In second-order perturbation theory (MP2), the amplitudes $t$ for exciting pairs of electrons obey linear equations, $K + At = 0$. Here $K$ holds the two-electron integrals and $A$ the orbital-energy differences. In canonical orbitals $A$ is diagonal and one division solves everything. In rotated orbitals, such as localized ones, $A$ acquires off-diagonal elements, and one can iterate:

$$t \leftarrow t - \omega D^{-1}(K + At),$$

where $D$ is the diagonal of $A$ and $\omega$ is a step length, normally 1. Each update multiplies an error component by $1-\omega\lambda$, with $\lambda$ an eigenvalue of $D^{-1}A$. The edges of a band of eigenvalues therefore tell us how the iteration will behave.

The figure shows such bands for a model with three occupied orbitals. Two share one energy, a gap below the virtual level; the third lies a further 2 or 20 gaps down and is gradually mixed into them.

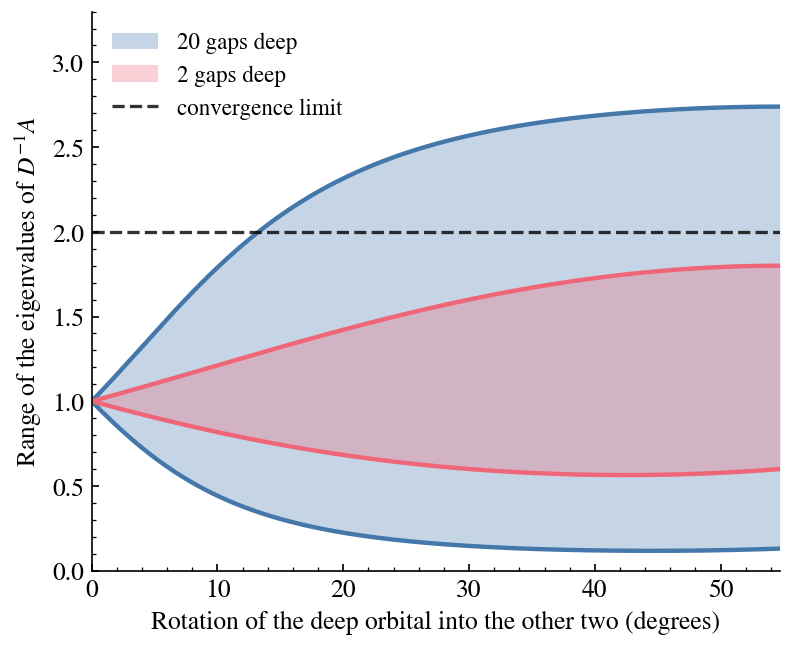

At zero rotation each band closes to a point at $\lambda=1$: $D$ equals $A$, and a single division is exact. Follow the upper blue edge to the dashed line. The angle where they meet is the largest mixing that the plain iteration, $\omega=1$, tolerates for the very deep orbital. Beyond it, the error component belonging to that edge changes sign at every update and grows.

The salmon band stays below the line, but its edges still set the speed. At the far right they lie near 0.6 and 1.8, so with $\omega=1$ the corresponding error factors are $0.4$ and $-0.8$. The upper edge is the bottleneck. Shortening the step balances the two:

$$\omega = \frac{2}{\lambda_{\min}+\lambda_{\max}} = \frac{2}{2.4} \approx 0.83,$$

which makes the factors $+0.5$ and $-0.5$. An error now falls tenfold in between three and four updates, instead of about ten.

Read the two blue edges at the same place and repeat the sum. The best step is about 0.70, and convergence is restored, but the slowest components still keep about 91% of their error per update. A tenfold reduction takes some 24 updates. Damping has pulled the upper edge into the safe region and, by the same factor, pushed the lower edge closer to zero.

What it cannot change is the ratio of the edges. At the right end the deep orbital is shared equally among all three rotated orbitals, so every element of $D$ is the same, and dividing by $D$ merely rescales $A$. The ratio is then that of the bare excitation energies: 42 gaps for taking both electrons from the deep level, against 2 for taking both from the upper ones, or 21. The step length decides whether the iteration converges; this ratio limits how fast it can. To improve on that limit with a fixed step, one must change $D$, for instance by leaving the deep orbital out of the rotation.